Thermal half-select errors in a field-written array

Model and conventions

A field-written line holds N = 1024 half-selected cells and is cycled n = 10¹² times. In each cycle every one of these cells receives one rectangular field pulse along its hard axis. The addressed cell is not counted in N. The task is to find the expected number of half-selected cells disturbed over the whole record of n cycles.

Each cell is a single-domain magnet with uniaxial anisotropy constant K, volume V and saturation magnetisation Ms. In SI units,

E0 = KV,  Hk = 2·K/(μ0 Ms),  h = H/Hk,  Δ = E0/(kB T),

where H is the half-select field, 0 < h < 1, and T is constant. The model has these assumed parameters: pulse length τ = 10 ns, reduced field h = 0.4, zero-field stability Δ = 100 and escape prefactor f0 = 10⁹ s⁻¹. The prefactor is the one that applies in the half-select field.

Four premises complete the model:

• During a pulse, a cell leaves its stored well at the constant rate Γ = f0 exp(−Eb/(kB T)), where Eb is the barrier in the field.
• Escape has no memory: a cell still in its well has the same rate Γ, whatever its age.
• The cells are identical and independent, and none of the N cells is rewritten during the record.
• Escape between pulses, in zero field, is left out of the count.

A disturb is the first escape of a cell from its stored well.

The barrier in the half-select field

Let θ be the angle between the magnetisation and the easy axis, and φ the azimuth measured from the field direction. With the field along the hard axis, the energy is

E/E0 = sin²θ − 2·h sinθ cosφ
     = (sinθ − h)² − h² + 2·h sinθ (1 − cosφ).

The second form shows that the minimum is −h², reached at φ = 0 and sinθ = h. There is one such minimum on each side of the equator θ = π/2, and these are the two stored states.

A path between them must cross the equator. There E/E0 = 1 − 2·h cosφ, which is at least 1 − 2·h. The path along φ = 0 reaches this lowest value, and on it the energy rises steadily from the minimum to the equator. The barrier is therefore

Eb/E0 = (1 − 2·h) − (−h²) = (1 − h)².

An easy-axis field that opposes the stored direction θ = 0 gives the same barrier. In that case

E/E0 = sin²θ + 2·h cosθ = 1 + h² − (cosθ − h)².

The top lies at cosθ = h with energy 1 + h², and the stored state has energy 2·h. The difference is again (1 − h)². A cell stored along the easy-axis field starts from −2·h instead, and its barrier is (1 + h)². For an easy-axis line, N in the formulas below must therefore be the number of cells stored against the field. For the hard-axis line treated here, both stored states have the barrier (1 − h)², so all N cells count whatever the data.

A wrong attempt

The following argument is wrong, and so is its answer.

(W1) In the half-select field the barrier is E0(1 − h)², so the escape rate is Γ = f0 exp[−Δ(1 − h)²].

(W2) A cell exposed for a time t escapes with probability close to Γt, if Γt is small.

(W3) Between pulses the field is off and the magnetisation relaxes to the bottom of its well. Each pulse thus starts afresh, and the exposure to be used is that of one pulse, t = τ.

(W4) The expected number of disturbs in the line over the whole record is

N_wrong = N f0 τ exp[−Δ(1 − h)²] = 2.38 × 10⁻¹².

The attempt concludes that the line will survive its 10¹² cycles with practically no chance of a disturb.

The symptom

The number of cycles does not appear in W4. The formula gives the same count for one cycle as for the whole record.

Two cycles are enough to expose the contradiction. Let p = 1 − exp(−Γτ) be the probability that a cell escapes during one pulse. After the first cycle the expected number of disturbed cells is Np. The remaining N(1 − p) cells enter the second pulse with the same rate, and they add N(1 − p)p. The total after two cycles is

Np + N(1 − p)p = Np(2 − p),

which exceeds Np for every p between 0 and 1. A formula that returns the one-cycle value for two cycles is false.

The limit of many cycles says the same. A cell survives n pulses with probability (1 − p)ⁿ, which tends to zero as n grows. The expected number of disturbed cells must then approach N, while W4 stays where it was.

The faulty line

The fault is in W3. Lines W1 and W2 hold under the premises, and W4 follows from W3.

The first half of W3 describes the relaxation correctly. A cell that has not escaped returns to the bottom of its stored well, and its next pulse does start afresh. A cell that has escaped relaxes to the bottom of the other well, and its bit is reversed. Relaxation erases the position within a well, but it does not undo an escape.

The fresh start therefore leads to the opposite conclusion from the one drawn. Because each pulse offers every surviving cell the same new chance to escape, the survival probabilities of the pulses multiply. Multiplying exponentials adds their exposure times.

The mended derivation

Let S be the probability that a cell is still in its stored well. During a pulse dS/dt = −ΓS, and between pulses S is constant. One pulse multiplies S by exp(−Γτ). Starting from S = 1, the result after n pulses is

S = [exp(−Γτ)]ⁿ = exp(−nΓτ).

The time that matters is the accumulated half-select time of one cell,

t = nτ = 10000 s.

The same result follows from counting escapes pulse by pulse. The first escape falls in pulse k with probability exp[−(k − 1)Γτ] [1 − exp(−Γτ)]. Summed from k = 1 to n, the terms cancel in pairs and leave 1 − exp(−nΓτ).

The expected number of disturbed cells is therefore

N_d = N[1 − exp(−Γt)],  Γ = f0 exp[−Δ(1 − h)²],  t = nτ.

For Γt much smaller than 1 this becomes

N_d ≈ N f0 t exp[−Δ(1 − h)²].

The linear form lies above the full one, since x − x²/2 < 1 − exp(−x) < x for x > 0. Its excess is less than N(Γt)²/2.

The plot below shows both forms and the wrong count W4 against the number of cycles, for N = 1024, h = 0.4, Δ = 100, τ = 10 ns and f0 = 10⁹ s⁻¹. All three agree for a single cycle, but W4 stays constant while the other two rise in proportion to n. The full form finally levels off at N, where the linear form continues to rise and no longer applies.

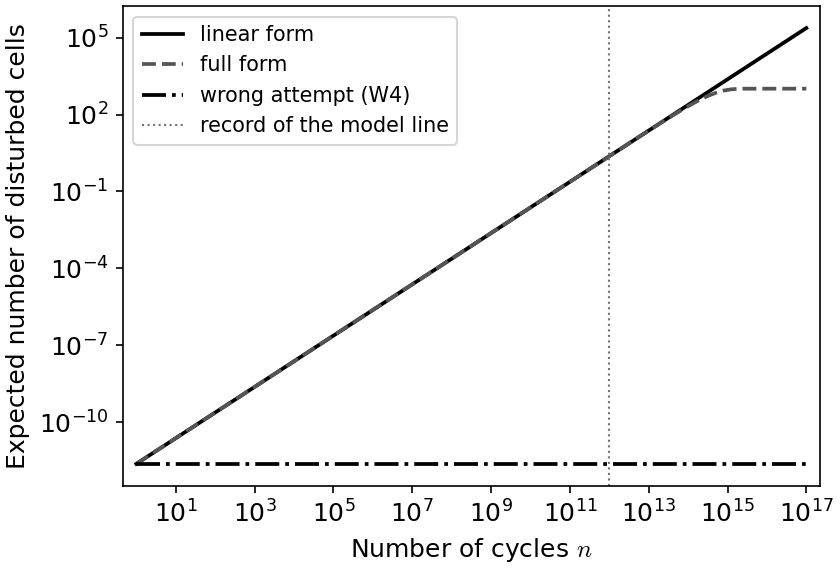

The numbers for the model line are:

Barrier in the field, Δ(1 − h)²: 36
Escape rate during a pulse, Γ: 2.32 × 10⁻⁷ s⁻¹
Mean exposure per cell, Γt: 0.00232
Expected disturbs, linear form: 2.38
Expected disturbs, full form: 2.37

The count can also be taken from the final data, where a cell that has escaped and later returned reads correctly. In the hard-axis field the two wells have equal energies and, by reflection in the equator, equal rates. The probability of finding a cell reversed at the end is then [1 − exp(−2Γt)]/2, whose leading term is again Γt. The expected number of reversed cells is 2.37.

The size of the error

In the linear form, the correct and wrong counts differ by the ratio of the exposure times:

N f0 nτ exp[−Δ(1 − h)²] / (N f0 τ exp[−Δ(1 − h)²]) = n.

The wrong attempt is too low by a factor of 10¹². It predicts 2.38 × 10⁻¹² disturbs where the model gives 2.37.

The probability that the line suffers at least one disturb is 1 − exp(−NΓt), because the cells are independent and all of them survive with probability exp(−NΓt). Its value is 0.907. The line that the wrong attempt declared safe is more likely than not to lose at least one bit.

The slip also distorts the design of the cell. Suppose that the expected number of disturbs over the record must not exceed ε = 0.001. Solving N[1 − exp(−Γt)] = ε for the stability gives

Δ_min = L/(1 − h)²,  L = ln{f0 t / [−ln(1 − ε/N)]}.

With the accumulated time t = nτ the requirement is Δ_min = 122. With the time of one pulse, t = τ, it appears to be 44.8. The two differ by

ln n/(1 − h)² = 76.8.

The division by (1 − h)² enlarges the shortfall, because a given increase of Δ raises the barrier in the field by that fraction of it. 

A line built with the stability 44.8 and operated for all n cycles would have a mean exposure Γt = 9.77 × 10⁵ per cell. The expected number of cells that are never disturbed, N exp(−Γt), is then less than one out of 1024. The design meets its target for the first cycle and loses the stored data over the record.

If Δ is kept at 100 instead, the same condition limits the half-select field:

h_max = 1 − √(L/Δ).

The accumulated time gives h_max = 0.338, while the time of one pulse gives 0.598. The assumed field h = 0.4 lies between these values: it passes the wrong criterion and fails the correct one.